\section*{Premises and conventions}

I want the rate at which the voltage across a forward-biased $pn$ junction changes with temperature while a source holds the current fixed, because this rate converts a voltage reading into the temperature of the spot on the chip where the junction sits. I write $q>0$ for the elementary charge, $k$ for Boltzmann's constant and $T$ for the absolute temperature. The voltage $V$ is the potential of the $p$ contact minus that of the $n$ contact. The current $I$ counts as positive when it enters the $p$ contact, so forward bias means $V>0$ and $I>0$. The quantity to be found is
\begin{equation}
s=\left(\frac{\partial V}{\partial T}\right)_{I}.
\label{eq:def}
\end{equation}
I fix a reference temperature $T_0$ inside a working interval of temperatures, and throughout that interval I adopt the following premises.

\begin{enumerate}
\item[P1.] The diode is one-dimensional, with cross-section $A$ and an abrupt junction. It is in a steady state at one uniform temperature $T$.
\item[P2.] The bands are parabolic, with constant density-of-states masses $m_c$ and $m_v$, and the gap $E_g$ is the same on both sides. The quasi-Fermi levels $F_n$ and $F_p$ lie inside the gap, far enough from the band edges for Boltzmann statistics to apply.
\item[P3.] The acceptors, of density $N_A$, and the donors, of density $N_D$, are fully ionised. In the neutral regions the majority densities equal these dopings, the minority densities are much smaller, and the minority carriers move by diffusion.
\item[P4.] Each quasi-Fermi level is constant across the depletion layer, edges included, and $F_n-F_p=qV$ there. No carriers are generated or recombine in that layer, and no current bypasses the junction.
\item[P5.] The neutral regions have constant widths $w_p$ and $w_n$, and no carriers are generated or recombine in them. The contacts hold the minority densities at their equilibrium values.
\item[P6.] Both minority mobilities vary as $T^{-\nu}$, with one constant exponent $\nu<3$.
\item[P7.] The gap is linear in temperature, $E_g(T)=E_{g0}-\beta T$, with a constant $\beta\ge 0$.
\end{enumerate}

By P7, $E_{g0}$ is the intercept at $T=0$ of the straight line that describes the gap in the working interval. It exceeds the gap at the operating temperature by $\beta T$.

\section*{The product of the carrier densities}

I begin with the carrier densities, since they bring the gap into the current. With $E_c$ the conduction-band edge, and with the number of valleys absorbed into $m_c$, the parabolic band of P2 has a density of states per unit volume and energy, spin included, of
\begin{equation}
\rho_c(E)=\frac{1}{2\pi^2}\left(\frac{2m_c}{\hbar^2}\right)^{3/2}\sqrt{E-E_c}.
\end{equation}
I weight it with the Boltzmann factor and substitute $z=(E-E_c)/kT$. The integral of $\sqrt{z}\,e^{-z}$ from zero to infinity is $\sqrt{\pi}/2$, so the electron density is
\begin{equation}
n=\int_{E_c}^{\infty}\rho_c(E)\,e^{-(E-F_n)/kT}\,dE=N_c\,e^{-(E_c-F_n)/kT},
\qquad
N_c=2\left(\frac{m_ckT}{2\pi\hbar^2}\right)^{3/2}.
\label{eq:n}
\end{equation}
The same integral, taken downward from the valence-band edge $E_v$, gives the hole density $p=N_v\,e^{-(F_p-E_v)/kT}$, where $N_v$ is $N_c$ with $m_v$ in place of $m_c$. In the product the band edges combine into $E_g=E_c-E_v$:
\begin{equation}
np=n_i^2\,e^{(F_n-F_p)/kT},
\qquad
n_i^2=N_cN_v\,e^{-E_g/kT}.
\label{eq:np}
\end{equation}
In equilibrium the two quasi-Fermi levels coincide and $np=n_i^2$. Each of $N_c$ and $N_v$ carries a factor $T^{3/2}$, so their product varies as $T^3$.

\section*{The current at a given voltage}

I measure the voltage in units of $kT/q$ by defining
\begin{equation}
u=\frac{qV}{kT}.
\end{equation}
On the $p$ side I let $x$ run from the edge of the depletion layer, $x=0$, to the contact, $x=w_p$. At the edge, P4 turns Eq.~\eqref{eq:np} into $np=n_i^2e^u$, and P3 sets $p=N_A$. At the contact, P5 keeps the equilibrium density. The two boundary values are therefore
\begin{equation}
n(0)=\frac{n_i^2}{N_A}\,e^{u},
\qquad
n(w_p)=\frac{n_i^2}{N_A}.
\end{equation}
The electron flux is $-D_n\,dn/dx$, where $D_n$ is the diffusion coefficient. In a steady state without generation or recombination this flux is the same at every $x$. Hence $d^2n/dx^2=0$, and the profile is the straight line through the boundary values:
\begin{equation}
n(x)=\frac{n_i^2}{N_A}\left[1+\left(e^u-1\right)\left(1-\frac{x}{w_p}\right)\right].
\end{equation}
Its gradient drives a flux $D_nn_i^2(e^u-1)/(N_Aw_p)$ of electrons toward the $p$ contact. Electrons carry charge $-q$, so this is a current directed from $p$ to $n$, which is positive in my convention. On the $n$ side the same argument gives a flux $D_pn_i^2(e^u-1)/(N_Dw_n)$ of holes toward the $n$ contact, again a positive current.

By P4 each of these currents crosses the depletion layer unchanged, so I may add them at one plane. Multiplying the sum of the fluxes by $qA$ gives the Shockley law
\begin{equation}
I=I_s\left(e^{qV/kT}-1\right),
\label{eq:law}
\end{equation}
with the saturation current
\begin{equation}
I_s=qA\,n_i^2\left(\frac{D_n}{N_Aw_p}+\frac{D_p}{N_Dw_n}\right).
\label{eq:isfull}
\end{equation}
By unit ideality I mean that the exponent in Eq.~\eqref{eq:law} is $qV/kT$ with no further divisor. Here it follows from P2 to P5.

\section*{The saturation current as a function of temperature}

Three factors in Eq.~\eqref{eq:isfull} depend on temperature. The first is $N_cN_v$, which varies as $T^3$. The second is the bracket with the diffusion coefficients. For carriers that obey Boltzmann statistics the Einstein relation $D=\mu kT/q$ links each coefficient to its mobility $\mu$, so by P6 the bracket varies as $T^{1-\nu}$. The third is the exponential of the gap, which P7 splits into a constant and an activated factor:
\begin{equation}
e^{-E_g(T)/kT}=e^{\beta/k}\,e^{-E_{g0}/kT}.
\end{equation}
Collecting the three, I find
\begin{equation}
I_s(T)=I_*\left(\frac{T}{T_0}\right)^{g}e^{-E_{g0}/kT},
\qquad g=4-\nu,
\label{eq:is}
\end{equation}
where the constant current $I_*$ is
\begin{equation}
I_*=qA\,e^{\beta/k}\left[N_cN_v\left(\frac{D_n}{N_Aw_p}+\frac{D_p}{N_Dw_n}\right)\right]_{T=T_0}.
\end{equation}
The linear change of the gap has gone into the prefactor, and the activation energy that remains is the intercept $E_{g0}$. The condition $\nu<3$ makes $g>1$.

For the slope I need the logarithmic derivative of the saturation current. The logarithm of Eq.~\eqref{eq:is} is a constant plus $g\ln(T/T_0)-E_{g0}/kT$, so
\begin{equation}
b\equiv\frac{T}{I_s}\frac{dI_s}{dT}=\frac{E_{g0}}{kT}+g.
\label{eq:b}
\end{equation}
The pure number $b$ depends on temperature and is independent of the bias. Both of its terms are positive, so $I_s$ rises with temperature, and $g>1$ gives $b>1$.

\section*{The slope at fixed current}

I solve Eq.~\eqref{eq:law} for the voltage:
\begin{equation}
V=\frac{kT}{q}\ln\left(1+\frac{I}{I_s(T)}\right).
\label{eq:v}
\end{equation}
At fixed $I$ the temperature enters twice, through the factor $kT/q$ and through $I_s$. Differentiating the factor gives $V/T$. For the logarithm, the chain rule and Eq.~\eqref{eq:b} give
\begin{equation}
\frac{\partial}{\partial T}\ln\left(1+\frac{I}{I_s}\right)
=-\frac{I}{I+I_s}\,\frac{1}{I_s}\frac{dI_s}{dT}
=-\frac{I}{I+I_s}\,\frac{b}{T}.
\end{equation}
Equation~\eqref{eq:law} says that $I+I_s=I_se^u$, so $I/(I+I_s)=1-e^{-u}$. With $V/T=(k/q)u$, the two contributions add up to
\begin{equation}
s=-\frac{k}{q}\left[b\left(1-e^{-u}\right)-u\right].
\label{eq:sfull}
\end{equation}

I check this by differentiating the current instead. The partial derivatives of Eq.~\eqref{eq:law} are
\begin{equation}
\left(\frac{\partial I}{\partial V}\right)_T=\frac{q}{kT}\,I_se^u,
\qquad
\left(\frac{\partial I}{\partial T}\right)_V=\frac{bI-uI_se^u}{T}.
\end{equation}
Setting $dI=0$ makes $s$ equal to minus the second derivative in this pair divided by the first, which reproduces Eq.~\eqref{eq:sfull}. The numerator $bI-uI_se^u$ shows two competing effects of heating at fixed voltage: the saturation current rises, and the exponent $qV/kT$ falls.

The premises decide which effect wins. At an edge of the depletion layer P2 requires $F_n<E_c$ and $F_p>E_v$, so that $qV=F_n-F_p<E_g$, and P7 gives $E_g\le E_{g0}$. Thus $u<E_{g0}/kT$. Together with $g>1$ this yields
\begin{equation}
b-u>1.
\label{eq:bound}
\end{equation}
For $u>0$ I can then bound the bracket in Eq.~\eqref{eq:sfull} from below:
\begin{equation}
b\left(1-e^{-u}\right)-u>(1+u)\left(1-e^{-u}\right)-u=1-(1+u)e^{-u}>0,
\end{equation}
where the last step uses $e^u>1+u$. The slope is therefore negative at every forward bias that the premises allow. When the junction warms, the source has to lower the voltage to keep the current constant.

\section*{The strong forward range}

To separate the term that decays with bias, I insert the definitions of $u$ and $b$ into the other terms of Eq.~\eqref{eq:sfull}:
\begin{equation}
s=-\frac{1}{T}\left(\frac{E_{g0}}{q}-V+\frac{gkT}{q}\right)+\frac{k}{q}\,b\,e^{-u}.
\label{eq:split}
\end{equation}
The first term equals $-(k/q)(b-u)$. The size of the second relative to the first is
\begin{equation}
\varepsilon=\frac{b\,e^{-u}}{b-u}<b\,e^{-u}=\frac{bI_s}{I+I_s}<\frac{bI_s}{I},
\label{eq:eps}
\end{equation}
where I have used Eq.~\eqref{eq:bound}. I call $I\gg bI_s$ the strong forward range. In it $\varepsilon\ll1$, and I arrive at the result
\begin{equation}
\boxed{\;\left(\frac{\partial V}{\partial T}\right)_I=-\frac{1}{T}\left(\frac{E_{g0}}{q}-V+\frac{gkT}{q}\right)\;}
\label{eq:result}
\end{equation}
It holds under P1 to P7 for $I\gg bI_s$, with the relative remainder $\varepsilon$. The area, the dopings, the widths, the masses and the sizes of the mobilities act on the slope through $V$ alone. Two diodes with the same $E_{g0}$ and $g$ that show the same voltage at the same temperature therefore have the same slope, even when they carry different currents.

The voltage itself takes a simple form in this range. I split the logarithm in Eq.~\eqref{eq:v} as
\begin{equation}
V=\frac{kT}{q}\ln\frac{I}{I_s}+\frac{kT}{q}\ln\left(1+\frac{I_s}{I}\right).
\label{eq:vsplit}
\end{equation}
The last term lies between zero and $(kT/q)I_s/I$. Dropping it and inserting Eq.~\eqref{eq:is} leaves
\begin{equation}
V=\frac{E_{g0}}{q}-\frac{kT}{q}\left[\ln\frac{I_*}{I}+g\ln\frac{T}{T_0}\right].
\label{eq:vstrong}
\end{equation}
When I differentiate this expression, the factor in front of the bracket contributes $(V-E_{g0}/q)/T$ and the logarithm of $T$ contributes $-gk/q$. Their sum is Eq.~\eqref{eq:result}, so dropping the small term before differentiating and dropping it afterwards lead to the same formula.

To use a gap value that belongs to the operating temperature, I substitute $E_{g0}=E_g(T)+\beta T$ in Eq.~\eqref{eq:result}:
\begin{equation}
|s|=\frac{E_g(T)-qV}{qT}+\frac{\beta}{q}+\frac{gk}{q}.
\label{eq:three}
\end{equation}
The first term comes from the distance between $qV$ and the gap, the second from the narrowing of the gap on heating, and the third from the power of $T$ in the saturation current. Putting $E_g(T)$ in the place of $E_{g0}$ in Eq.~\eqref{eq:result} would lose the second term and make the magnitude too small by $\beta/q$.

\section*{How the slope depends on the bias current}

I now hold the temperature fixed, which fixes $b$ and $I_s$, and vary the current. From $u=\ln(1+I/I_s)$ I get $\partial u/\partial\ln I=1-e^{-u}$. Since $s$ is negative, $|s|$ is $k/q$ times the bracket in Eq.~\eqref{eq:sfull}, and the derivative of that bracket with respect to $u$ is $be^{-u}-1$. The chain rule gives
\begin{equation}
\left(\frac{\partial|s|}{\partial\ln I}\right)_T=-\frac{k}{q}\left(1-be^{-u}\right)\left(1-e^{-u}\right).
\label{eq:dsdi}
\end{equation}
The last factor is positive at forward bias. The factor before it is positive when $e^u>b$, that is, when $I>(b-1)I_s$. Above this current the magnitude of the slope grows as the bias current falls.

In the strong forward range both factors tend to one, and the right side of Eq.~\eqref{eq:dsdi} becomes the constant $-k/q$. Integrating between two currents $I$ and $rI$ in that range, with $r>1$, I obtain
\begin{equation}
|s(I)|-|s(rI)|=\frac{k}{q}\ln r.
\label{eq:decade}
\end{equation}
Each tenfold reduction of the current thus adds $(k/q)\ln 10$ to the magnitude, whatever the values of $E_{g0}$, $g$ and $I_*$. Equation~\eqref{eq:vstrong} confirms this directly: it gives $V(rI)-V(I)=(kT/q)\ln r$, and the temperature derivative of this difference is the right side of Eq.~\eqref{eq:decade}.

Below $(b-1)I_s$ the derivative in Eq.~\eqref{eq:dsdi} has the opposite sign, so the magnitude passes through a maximum at $u=\ln b$. Inserting this value in Eq.~\eqref{eq:sfull} gives
\begin{equation}
I_{\mathrm{m}}=(b-1)I_s,
\qquad
V_{\mathrm{m}}=\frac{kT}{q}\ln b,
\qquad
|s|_{\max}=\frac{k}{q}\left(b-1-\ln b\right).
\label{eq:max}
\end{equation}
For $I\ll I_s$, expansion of Eq.~\eqref{eq:sfull} to first order in $u\simeq I/I_s$ gives $|s|\simeq(k/q)(b-1)I/I_s$. The slope therefore vanishes with the current, in agreement with Eq.~\eqref{eq:v}, by which $V=0$ at every temperature when $I=0$.

\section*{From the slope to a temperature reading}

A temperature reading involves the curvature of $V(T)$ as well as its slope. I differentiate Eq.~\eqref{eq:sfull} at fixed current, using $db/dT=-(b-g)/T$ and $\partial u/\partial T=-b(1-e^{-u})/T$:
\begin{equation}
\left(\frac{\partial^2V}{\partial T^2}\right)_I=-\frac{k}{qT}\left(1-e^{-u}\right)\left(g-b^2e^{-u}\right).
\end{equation}
Since $e^{-u}<I_s/I$, the term $b^2e^{-u}$ is small beside $g$ when $I\gg b^2I_s/g$. In this section I take the current to satisfy this condition over the whole working interval. Because $b>g$, it then lies in the strong forward range too.

I write $V_0$, $s_0$, $u_0$ and $b_0$ for the values at $T_0$. At that temperature Eq.~\eqref{eq:vstrong} reads $(kT_0/q)\ln(I_*/I)=E_{g0}/q-V_0$, which lets me eliminate $I_*$ in favour of one measured voltage:
\begin{equation}
V(T)=\frac{E_{g0}}{q}-\frac{T}{T_0}\left(\frac{E_{g0}}{q}-V_0\right)-\frac{gkT}{q}\ln\frac{T}{T_0}.
\label{eq:vt}
\end{equation}
Differentiating once and then again, I find
\begin{equation}
s(T)=s_0-\frac{gk}{q}\ln\frac{T}{T_0},
\qquad
\left(\frac{\partial^2V}{\partial T^2}\right)_I=-\frac{gk}{qT}.
\label{eq:curv}
\end{equation}
For $I\gg b^2I_s/g$ the curve $V(T)$ is thus concave, and its curvature is independent of the current and of the gap.

The tangent at $T_0$ is $V_{\mathrm{lin}}(T)=V_0+s_0(T-T_0)$. By Eq.~\eqref{eq:result}, this straight line meets the axis $T=0$ at
\begin{equation}
V_\times=V_0-s_0T_0=\frac{E_{g0}+gkT_0}{q}.
\label{eq:cross}
\end{equation}
The current has dropped out, so the tangents for all currents in the range pass through this one point. A smaller current gives a smaller $V_0$, and its tangent has to descend further from $V_\times$ over the same span $T_0$. This is the growth of $|s_0|=(V_\times-V_0)/T_0$ with falling current, stated for the tangents.

Subtracting the tangent from Eq.~\eqref{eq:vt} cancels the terms that contain $E_{g0}$ and $V_0$:
\begin{equation}
V-V_{\mathrm{lin}}=-\frac{gk}{q}\,f(T),
\qquad
f(T)=T\ln\frac{T}{T_0}-(T-T_0).
\label{eq:dev}
\end{equation}
The function $f$ and its first derivative $\ln(T/T_0)$ vanish at $T_0$, and its second derivative $1/T$ is positive. Hence $f$ is positive on both sides of $T_0$, and its leading term is $(T-T_0)^2/(2T_0)$.

I define the linear reading of the thermometer as $T_{\mathrm{r}}=T_0+(V-V_0)/s_0$. Its error is $(V-V_{\mathrm{lin}})/s_0$, and with $s_0=-(k/q)(b_0-u_0)$ this becomes
\begin{equation}
T_{\mathrm{r}}-T=\frac{g\,f(T)}{b_0-u_0}.
\label{eq:err}
\end{equation}
The linear reading is thus too high both above and below the reference temperature.

The same slope sets how steady the source has to be. If the current changes from $I$ to $(1+\delta)I$ while the junction stays at $T_0$, Eq.~\eqref{eq:vstrong} shifts the voltage by $(kT_0/q)\ln(1+\delta)$. Dividing by $s_0$, I find the false temperature change
\begin{equation}
T_{\mathrm{r}}-T_0=-\frac{T_0\ln(1+\delta)}{b_0-u_0}.
\label{eq:drift}
\end{equation}
A rise in current reads as cooling. Equations~\eqref{eq:err} and \eqref{eq:drift} share the denominator $b_0-u_0$, which grows as the current falls. Within the range $I\gg b^2I_s/g$ a lower bias therefore reduces both the curvature error and the error from a given fractional drift.

\section*{Numerical illustration}

I take a silicon diode that carries $I=1$~nA at $V_0=0.45$~V and $T_0=300$~K, and I model it by P1 to P7. For the gap of silicon at this temperature I use the compiled value $E_g=1.12$~eV (Wing 2021). I assume a gap coefficient $\beta=0.25$~meV/K and a mobility exponent $\nu=1.5$. The results that rest on these two assumed parameters are those of the model.

The parameters give $E_{g0}=E_g+\beta T_0=1.195$~eV and $g=2.5$. The thermal voltage is $kT_0/q=25.85$~mV, so $u_0=17.41$ and $b_0=48.72$. Equation~\eqref{eq:law} then fixes the saturation current at $I_s=2.76 \times 10^{-17}$~A. The ratio $b_0I_s/I=1.3 \times 10^{-6}$ places the operating point in the strong forward range, and Eq.~\eqref{eq:result} gives
\begin{equation}
s_0=-\frac{\left(1.195-0.450+0.065\right)\,\mathrm{V}}{300\,\mathrm{K}}=-2.70\ \mathrm{mV/K}.
\end{equation}
The relative remainder from Eq.~\eqref{eq:eps} is $\varepsilon=4.3 \times 10^{-8}$. In the order of Eq.~\eqref{eq:three}, the three contributions to the magnitude are $2.23$, $0.25$ and $0.22$~mV/K. Using the gap at $T_0$ in place of the intercept would make the magnitude too small by $9.3$\,\%.

For the same diode at the same temperature I change the current, compute the voltage from Eq.~\eqref{eq:v}, and insert it in Eq.~\eqref{eq:result}:

\begin{center}
\begin{tabular}{ccc}
\hline
$I$ (nA) & $V$ (V) & $s$ (mV/K) \\
\hline
$100$ & $0.569$ & $-2.302$ \\
$10$ & $0.510$ & $-2.500$ \\
$1$ & $0.450$ & $-2.699$ \\
$0.1$ & $0.390$ & $-2.897$ \\
\hline
\end{tabular}
\end{center}

Each step down the table lowers the voltage by $59.5$~mV and raises the magnitude of the slope by $0.198$~mV/K, as Eq.~\eqref{eq:decade} requires. All four tangents extrapolate to $V_\times=1.260$~V. By Eq.~\eqref{eq:max} the growth ends at $I_{\mathrm{m}}=1.3 \times 10^{-15}$~A, below every current in the table, where $V_{\mathrm{m}}=0.100$~V and $|s|_{\max}=3.78$~mV/K.

The maximum at $I_{\mathrm{m}}$ separates two regimes in the plot of $|s|$ against the bias current, drawn for this diode at $T_0=300$~K with $I_s=2.76 \times 10^{-17}$~A. Well above it the full slope of Eq.~\eqref{eq:sfull} merges with the strong forward formula, Eq.~\eqref{eq:result}, in a straight line that falls by $0.198$~mV/K per decade and carries the four values of the table. Below it the full slope drops toward zero with the current, whereas Eq.~\eqref{eq:result}, taken outside its range with $V$ from Eq.~\eqref{eq:v}, levels off at $(k/q)b_0=4.20$~mV/K.

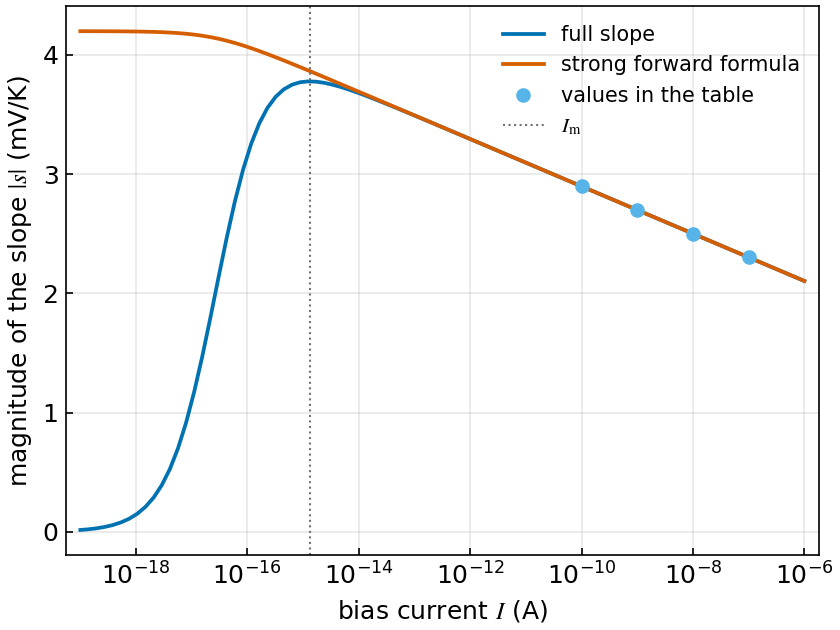

Finally I return to $I=1$~nA and use the diode as a thermometer between $250$ and $350$~K. Equation~\eqref{eq:vt} gives $0.584$~V at the cold end and $0.314$~V at the hot end. The term dropped from Eq.~\eqref{eq:vsplit} grows with temperature, so it is largest at the hot end. There it is $9.0 \times 10^{-7}$~V, less than a hundredth of the $0.85$~mV by which Eq.~\eqref{eq:dev} puts the curve below its tangent. The ratio $b^2I_s/(gI)$ at the hot end is $0.021$. By Eq.~\eqref{eq:drift}, a rise of $1$\,\% in the current at $T_0$ reads as a cooling of $0.095$~K. By Eq.~\eqref{eq:err}, the linear reading with the single slope $s_0=-2.70$~mV/K is too high by $0.35$~K at $250$~K and by $0.32$~K at $350$~K.